\textbf{Lecturer:} For $N$ electrons in $D$ dimensions with density $\rho$ and repulsion $V_{ee}$, let $F_\tau$ be the minimum of
\begin{equation}
\Phi=\int\gamma\,(V_{ee}+\tau\ln\gamma),\qquad\tau>0,
\end{equation}
over probability distributions $\gamma$ with one-electron marginals $\rho/N$. At $\tau=0$ the minimum is the strictly correlated energy $V_{\mathrm{SCE}}$. We test this statement: the minimiser is unique and equals $e^{-V_{ee}/\tau}\prod_i a(\mathbf r_i)$; as $\tau\to0$, $F_\tau\to V_{\mathrm{SCE}}$ and $\tau\ln a$ tends to a Kantorovich potential.

\textbf{Student:} One function $a$ for correlated electrons? Show me.

\textbf{Lecturer:} Put two electrons on two sites, with $V_{11}=V_{22}=U>0$ and $V_{12}=V_{21}=0$. Integrals become sums. The marginals $p_{1,2}=(1\pm\delta)/2$, with $0\le\delta<1$, leave one parameter:
\begin{equation}
\gamma=\begin{pmatrix}p_1-x&x\\x&p_2-x\end{pmatrix},\qquad 0\le x\le p_2.
\end{equation}
The slope
\begin{equation}
\frac{d\Phi}{dx}=-2U+\tau\ln\frac{x^2}{(p_1-x)(p_2-x)}
\end{equation}
rises strictly from $-\infty$ to $+\infty$, so the minimiser is unique. With $q=e^{-U/\tau}$ it obeys $\gamma_{11}\gamma_{22}=q^2x^2$, giving
\begin{equation}
x=\frac{1-\delta^2}{2\left[1+\sqrt{\delta^2+q^2(1-\delta^2)}\right]}.
\end{equation}

\textbf{Student:} Where is the product?

\textbf{Lecturer:} Define $a_i=\sqrt{\gamma_{ii}/q}$. Then $x=a_1a_2$, so $\gamma_{ij}=a_ia_je^{-V_{ij}/\tau}$. The row sums are the Sinkhorn equations,
\begin{equation}
a_1(qa_1+a_2)=p_1,\qquad a_2(a_1+qa_2)=p_2.
\end{equation}
Writing $u_i=\tau\ln a_i$ and substituting into $\Phi$ gives
\begin{equation}
u_1=\frac{U+\tau\ln(p_1-x)}{2},\qquad u_2=\tau\ln x-u_1,\qquad F_\tau=2(p_1u_1+p_2u_2).
\end{equation}

\textbf{Student:} But for $\delta>0$, $a_1$ diverges as $\tau\to0$.

\textbf{Lecturer:} Yet $x\to p_2$, so $(u_1,u_2)\to(U/2,-U/2)$ and $F_\tau\to U\delta$. The repulsion $U(1-2x)$ is smallest at $x=p_2$, hence $V_{\mathrm{SCE}}=U\delta$ too.

A Kantorovich potential maximises $2\sum_ip_iu_i$ subject to $u_i+u_j\le V_{ij}$. Averaging this constraint over the $\tau=0$ minimiser bounds that sum by $V_{\mathrm{SCE}}$. Our limit satisfies the constraint and attains the bound. At $\delta=0$ every pair $(u,-u)$ with $|u|\le U/2$ does so, and the regularisation selects $u_1=u_2=(\tau/2)\ln x\to0$.

With an assumed $U=4$ eV and imbalance $\delta=0.2$, the model gives:

\begin{center}
\begin{tabular}{ccccc}
$\tau$ (eV) & $x$ & $u_1$ (eV) & $u_2$ (eV) & $F_\tau$ (eV)\\
\hline
$4$ & $0.340$ & $-0.693$ & $-3.623$ & $-3.731$\\
$2$ & $0.387$ & $0.453$ & $-2.351$ & $-1.337$\\
$0.1$ & $0.400$ & $1.920$ & $-2.011$ & $0.695$\\
$\to0$ & $0.400$ & $2.000$ & $-2.000$ & $0.800$
\end{tabular}
\end{center}

\textbf{Student:} Your values lie below $V_{\mathrm{SCE}}$. Shouldn't the leading correction be a positive multiple of $\tau\ln(1/\tau)$?

\textbf{Lecturer:} Four probabilities have entropy between $0$ and $\ln4$, so $V_{\mathrm{SCE}}-\tau\ln4\le F_\tau\le V_{\mathrm{SCE}}$, which excludes that term. For fixed $\delta>0$, $p_2-x=O(q^2)$, and therefore
\begin{equation}
F_\tau=U\delta-\tau S_0+O(\tau q^2),\qquad S_0=-\delta\ln\delta-(1-\delta)\ln p_2.
\end{equation}
Here $S_0=1.055$, which reproduces the row $\tau=0.1$ eV.

The regularisation strength $\tau$ varies in the plot, which shows the exact $F_\tau$ at fixed $U=4$ eV and $\delta=0.2$ between its bounds $V_{\mathrm{SCE}}-\tau\ln4$ and $V_{\mathrm{SCE}}$. As $\tau\to0$ it approaches $V_{\mathrm{SCE}}=0.800$ eV from below with the finite slope $-S_0$, whereas a term $\tau\ln(1/\tau)$ would give a vertical tangent. It follows the line $U\delta-\tau S_0$ closely up to about $\tau=U/2$ and then falls visibly below it.

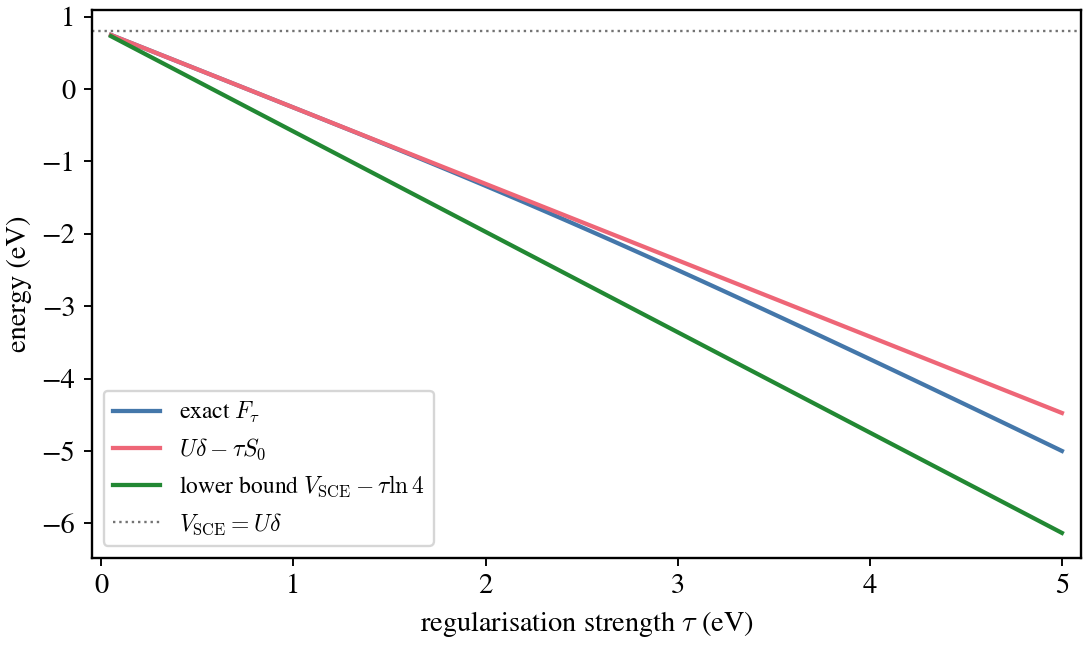

\textbf{Student:} Then where does the logarithm come from?

\textbf{Lecturer:} From narrowing in continuous directions. Use atomic units, and assume a smooth density with a nondegenerate Monge solution: at $\tau=0$ one position determines the others, on finitely many smooth $D$-dimensional sheets. With $u$ the Kantorovich potential, $V_{ee}-\sum_iu(\mathbf r_i)$ vanishes there and rises quadratically in the $D(N-1)$ transverse directions; its mean is $\langle V_{ee}\rangle-V_{\mathrm{SCE}}$. Take $\gamma$ Gaussian across the sheets. A principal direction $y$ with curvature $k>0$ and normalised profile $g\propto e^{-ky^2/(2\tau)}$ contributes
\begin{equation}
\int g\left(\tfrac12ky^2+\tau\ln g\right)dy=\frac{\tau}{2}\ln\frac{k}{2\pi\tau}.
\end{equation}
Summing over directions and averaging over the sheets, with that average assumed finite, gives
\begin{equation}
F_\tau=V_{\mathrm{SCE}}+\frac{D(N-1)}{2}\,\tau\ln\frac1\tau+O(\tau).
\end{equation}
The dimer's positions have no continuous direction, so its vanishing logarithmic term matches this formula at $D=0$.